**Student:** The ageing law for electrons tunnelling from n-type GaAs into traps in an Al₂O₃ film says that the film gains the same charge in every decade of time. But that charge is negative, and it repels the electrons that are to be trapped next. How can the law ignore its own product?

**Lecturer:** By an assumption, which we can locate. Let the film occupy $0<x<d$, with the GaAs at $x<0$. The traps have uniform volume density $N_t$, are empty at $t=0$, hold one electron each and do not re-emit. A trap at depth $x$ captures at the rate $re^{-2\kappa x}$, where $\kappa=\sqrt{2m\Phi}/\hbar$ is the decay constant for tunnelling mass $m$ under a rectangular barrier of height $\Phi$. For now let $r$ depend on time. The occupation $f$ obeys $\partial f/\partial t=r(t)e^{-2\kappa x}(1-f)$, so

$$f=1-\exp\left(-se^{-2\kappa x}\right),\qquad s(t)=\int_0^t r(t')\,dt'.$$

Count the trapped charge $Q=N_t\int_0^d f\,dx$ in electrons per area, and define $Q_0=N_t/2\kappa$ and $y=Q/Q_0$. The substitution $w=se^{-2\kappa x}$ gives

$$y=\mathrm{Ein}(s)-\mathrm{Ein}\left(se^{-2\kappa d}\right),\qquad \mathrm{Ein}(s)=\int_0^s\frac{1-e^{-w}}{w}\,dw. \tag{1}$$

The second term is smaller than $se^{-2\kappa d}$. I drop it, which requires the filling front at $x=(\ln s)/2\kappa$ to lie well inside the film. The first term equals $\ln s+\gamma+E_1(s)$, where $\gamma$ = 0.577 is Euler's constant and the exponential integral $E_1(s)$ is smaller than $e^{-s}/s$. For $s\gg1$, therefore, $y=\ln s+\gamma$.

**Student:** That is a logarithm of $s$. I was promised a logarithm of $t$.

**Lecturer:** This is the step where the assumption enters. If $r$ keeps its initial value $r_0$, then $s$ equals $\tau\equiv r_0t$, and

$$y=\Lambda\equiv\ln(r_0t)+\gamma . \tag{2}$$

Each decade then adds $Q_0\ln10$. Let us drop the constancy of $r$ and keep the other premises, including the fixed $\kappa$. Equation (1) survives, because a change in $r$ multiplies the rates at all depths by the same factor. What we have to find again is $s(t)$.

Take $r$ proportional to the electron density $n_s$ at the GaAs surface. Let the bands be flat at $t=0$, and later bent upward at the surface by $uk_BT$. With Boltzmann statistics and fully ionised donors of density $N_D$,

$$n_s=N_De^{-u},\qquad r=r_0e^{-u}.$$

**Student:** Then you need $u$ as a function of $Q$, and that depends on where the countercharge sits.

**Lecturer:** I take a film with no electrode and no field outside it, and an interface with no states of its own, so the whole countercharge is in the GaAs. The trapped charge is smeared uniformly in the plane. The GaAs is semi-infinite, its holes are left out, and its electrons are in equilibrium at each instant. With $q$ the elementary charge and $\epsilon_s$ the permittivity of the GaAs, Poisson's equation for the local bending $U(x)$, in units of $k_BT$, reads

$$U''=\frac{1-e^{-U}}{L_D^2},\qquad L_D^2=\frac{\epsilon_sk_BT}{q^2N_D}.$$

Multiply by $U'$ and integrate from the neutral bulk to get $L_D^2U'^2=2(U+e^{-U}-1)$. Gauss's law gives $Q=N_DL_D^2U'(0)$, and $U(0)=u$. Hence

$$z\equiv\eta y=\sqrt{2\left(u+e^{-u}-1\right)},\qquad \eta=\frac{Q_0}{N_DL_D}=\frac{N_t}{2\kappa N_DL_D}. \tag{3}$$

The parameter $\eta$ compares the charge that law (2) traps per unit of $\ln t$ with the number of donors per area in one Debye length $L_D$. Equation (3) defines an increasing function $u(z)$, which for small $z$ is $u=z+z^2/6+\dots$

**Student:** Now the rate depends on the charge, and the charge on the whole history of the rate. Can that be solved?

**Lecturer:** The history enters through the single number $s$. In $ds/dt=r_0e^{-u}$ the right side is a function of $s$, so the variables separate:

$$\tau=\int_0^s \exp\left[u\big(\eta\,\mathrm{Ein}(s')\big)\right]ds'. \tag{4}$$

The integrand rises from 1 to its final value $e^u$, so $s<\tau<se^u$. The first inequality puts the charge below its constant-rate value. The second bounds the slope, which is

$$\sigma\equiv\frac{dy}{d\ln t}=\frac{\tau e^{-u}}{s}\left(1-e^{-s}\right)<1 . \tag{5}$$

The charge gained per decade, taken locally, is $\sigma Q_0\ln10$.

**Student:** That settles the sign. I want the first correction itself.

**Lecturer:** Expand the integrand of (4) as $1+\eta\,\mathrm{Ein}(s')$. Integration by parts gives

$$\tau=s+\eta\left[s\,\mathrm{Ein}(s)-s+1-e^{-s}\right]+O(\eta^2).$$

For $s\gg1$ this is $\tau=s[1+\eta(y-1)]$. Take the logarithm and add $\gamma$ to get $\Lambda=y+\eta(y-1)$. In the term that already carries $\eta$ we may replace $y$ by $\Lambda$, so

$$y=\Lambda-\eta(\Lambda-1)+O(\eta^2). \tag{6}$$

The factor is $\Lambda-1$ rather than $\Lambda$ because the repulsion was weaker at earlier times: the mean of $\mathrm{Ein}(s')$ over $0<s'<s$ is $y-1$.

**Student:** But (6) is still a straight line in $\ln t$. Does my objection do nothing except change the slope?

**Lecturer:** At first order, yes. Each decade adds $(1-\eta)Q_0\ln10$, so a trap density read from the slope with (2) comes out too low by the fraction $\eta$. Curvature appears at second order. There $e^u=1+z+\tfrac23z^2$, and the mean of $\mathrm{Ein}^2(s')$ is $y^2-2y+2$ for $s\gg1$. Thus

$$\Lambda=y+\ln\left[1+\eta(y-1)+\tfrac23\eta^2\left(y^2-2y+2\right)+\dots\right],$$

and inverting order by order,

$$y=\Lambda-\eta(\Lambda-1)-\eta^2\left[\tfrac16(\Lambda-1)^2-(\Lambda-1)+\tfrac23\right]+O(\eta^3). \tag{7}$$

For large $\Lambda$ the second correction is about $\eta\Lambda/6$ times the first. We expanded in $z\approx\eta\Lambda$, so a small $\eta$ does not suffice: the product $\eta\Lambda$ has to be small too.

**Student:** And $\Lambda$ grows without limit. What do I use once that product exceeds one?

**Lecturer:** Go back to (4) and use $y'=\ln s'+\gamma$ as the variable. For $s\gg1$,

$$e^{\Lambda}=\int^{y}e^{\,y'+u(\eta y')}\,dy'.$$

The integrand falls by at least a factor $e$ for each unit of $y'$ below the upper limit. Replace $u$ by its tangent at that limit and extend the integral to $-\infty$. The slope of the tangent follows from differentiating (3), and the integral becomes $e^{y+u}/(1+g)$. Together with (5) this gives

$$\Lambda\approx y+u-\ln(1+g),\qquad \sigma\approx\frac1{1+g},\qquad g=\frac{du}{dy}=\frac{\eta z}{1-e^{-u}}. \tag{8}$$

For small $z$ we have $u\approx\eta y$ and $g\approx\eta$, which returns (6). For $u\gg1$, equation (3) gives $u\approx1+z^2/2$ and $g\approx\eta^2y$. The slope is then $1/(1+\eta^2y)$, and each decade adds less charge than the one before.

**Student:** How large is all this for Al₂O₃ on GaAs?

**Lecturer:** Take $T$ = 300 K, $N_D$ = 5 × 10¹⁶ cm$^{-3}$ and $d$ = 10 nm. The compiled static dielectric constant of GaAs is 12.87 (Rakita 2019). Then $L_D$ = 19.2 nm and $N_DL_D$ = 9.59 × 10¹⁰ cm$^{-2}$.

For the film I use a model with assumed parameters, so the results belong to that model: $\Phi$ = 2 eV, $m$ equal to 0.25 electron masses, and $r_0$ = 10⁶ s$^{-1}$. These give $\kappa$ = 3.62 nm$^{-1}$. Compare two assumed trap densities.

- Film A has $N_t$ = 10¹⁷ cm$^{-3}$, so $\eta$ = 0.0144. Law (2) predicts 3.18 × 10⁹ electrons per cm² per decade.
- Film B has $N_t$ = 10¹⁸ cm$^{-3}$, so $\eta$ = 0.144. Law (2) predicts 3.18 × 10¹⁰ electrons per cm² per decade.

In the table, the last three columns come from solving (8) together with (3).

| Film | $t$ (s) | $y$ from (2) | $y$ from (6) | $y$ from (8) | $\sigma$ | $uk_BT$ (meV) |
|---|---|---|---|---|---|---|
| A | 1 | 14.39 | 14.20 | 14.20 | 0.985 | 5.47 |
| A | 10⁸ | 32.81 | 32.36 | 32.33 | 0.983 | 13.0 |
| B | 1 | 14.39 | 12.46 | 12.18 | 0.78 | 63.4 |
| B | 10⁸ | 32.81 | 28.23 | 25.50 | 0.65 | 200 |

At the later time film A has $\eta\Lambda$ = 0.47. The first correction lowers its charge by 1.40 %, against 1.49 % from (8). Film B has $\eta\Lambda$ = 4.7, outside the range of the expansion. There the first correction gives 14 %, while (8) gives 22 %. Between the two times its gain per decade falls by 17 %.

The plot below shows $y$ against time on a logarithmic axis for film A ($\eta$ = 0.0144) and film B ($\eta$ = 0.144), both with $r_0$ = 10⁶ s$^{-1}$. Film A stays just under the straight line of law (2). For film B the first correction (6) only tilts that line, while the curve from (8) bends away below it as each decade adds less charge than the one before.

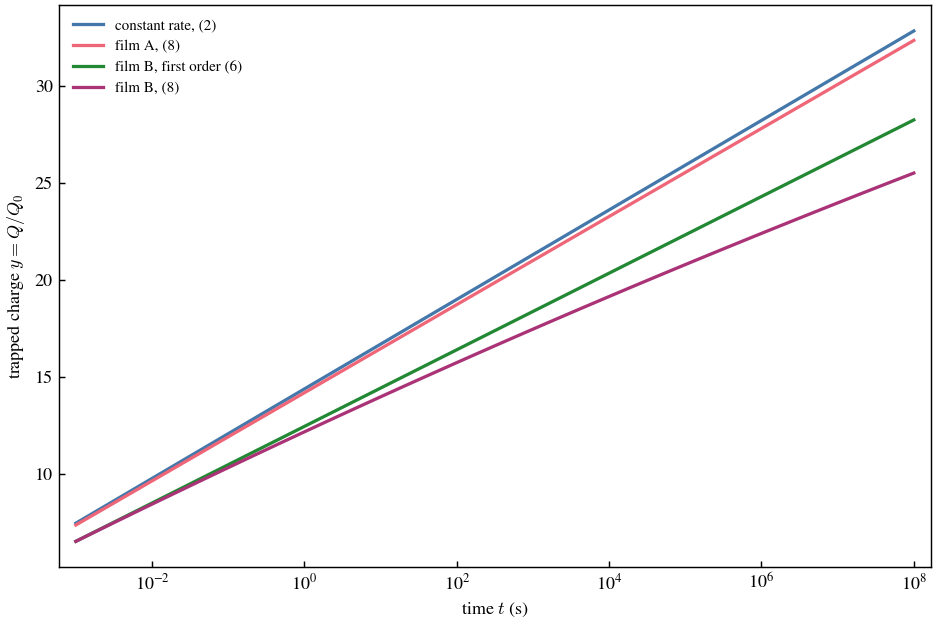

**Student:** You are judging one approximation by another. And could the front have reached the far side of the film by then?

**Lecturer:** Put the four values of $y$ from (8) into the full integral (4) and evaluate it numerically. The times that come back differ from those in the table by at most 0.94 %, and by (5) the slopes have the same relative error. As for the far side, $s<\tau$, so the term dropped from (1) is below 3.4 × 10⁻¹⁸ at the later time.

**Student:** In film B the capture rate ends up lower by a factor $e^u$ = 2300, yet the charge loses less than a quarter. Why should I care about so weak an effect?

**Lecturer:** The charge responds weakly because it is a logarithm of the accumulated rate. By (8), dividing the rate by $e^u$ costs $u-\ln(1+g)$ out of a total of $\Lambda$. Field-effect passivation, however, acts through the surface carrier density, which is exponential in $u$. Insert the uncorrected charge (2) into (3) for film B at the later time and you get $u$ = 12.2, in place of 7.74. You would underestimate $n_s$ by a factor of 83.

**Student:** You put all the countercharge in the GaAs. Interface states could supply some of it with less band bending.

**Lecturer:** Give them a constant density $D_{it}$ per area and energy, and let them be in equilibrium with the GaAs electrons and neutral at flat bands. A bending $u$ then empties $D_{it}k_BTu$ of them per area. To first order $Q=(N_DL_D+D_{it}k_BT)u$, so (6) holds with

$$\eta=\frac{Q_0}{N_DL_D+D_{it}k_BT}.$$

An assumed $D_{it}$ of 10¹³ cm$^{-2}$ eV$^{-1}$ reduces $\eta$, and with it the first correction, by a factor of 3.7. In the limit of large $D_{it}$ the bands are pinned, $r$ is constant, and (2) is recovered.

**Student:** One more objection. The trapped charge also raises the barrier inside the film. Why may you change $r$ and leave $\kappa$ alone?

**Lecturer:** We can bound that effect, again without interface states. The field in the film is at most $qQ/\epsilon_{ox}$, where $\epsilon_{ox}$ is the film's permittivity. The barrier at depth $x$ therefore rises by at most $q^2Qx/\epsilon_{ox}$ relative to the band edge at the interface. Since $\sqrt{1+a}\le1+a/2$, the WKB exponent $2\int_0^x\kappa(x')\,dx'$ grows by at most

$$\Delta=\frac{\kappa q^2Qx^2}{2\epsilon_{ox}\Phi}.$$

This adds to $u$ in the exponent of the rate, so those are the two quantities to compare. Evaluate it at $x=y/2\kappa$, just beyond the front, at the later time and with an assumed relative permittivity of 8. For film A, $\Delta$ = 0.018, which is 3.6 % of $u$. For film B, $\Delta$ = 0.089, which is 1.2 % of $u$.

A constant factor $e^{-\Delta}$ in the rate lowers $\Lambda$ by $\Delta$ and hence, by (5), lowers $y$ by at most $\Delta$. In film A the $\eta^2$ term of (7) is 0.028, less than twice the bound, so this bound leaves open whether the slight curvature of that film depends on the premise of fixed $\kappa$. The first correction, $\eta(\Lambda-1)$ = 0.46, is more than twenty times the bound and stands when the rise of the barrier is included.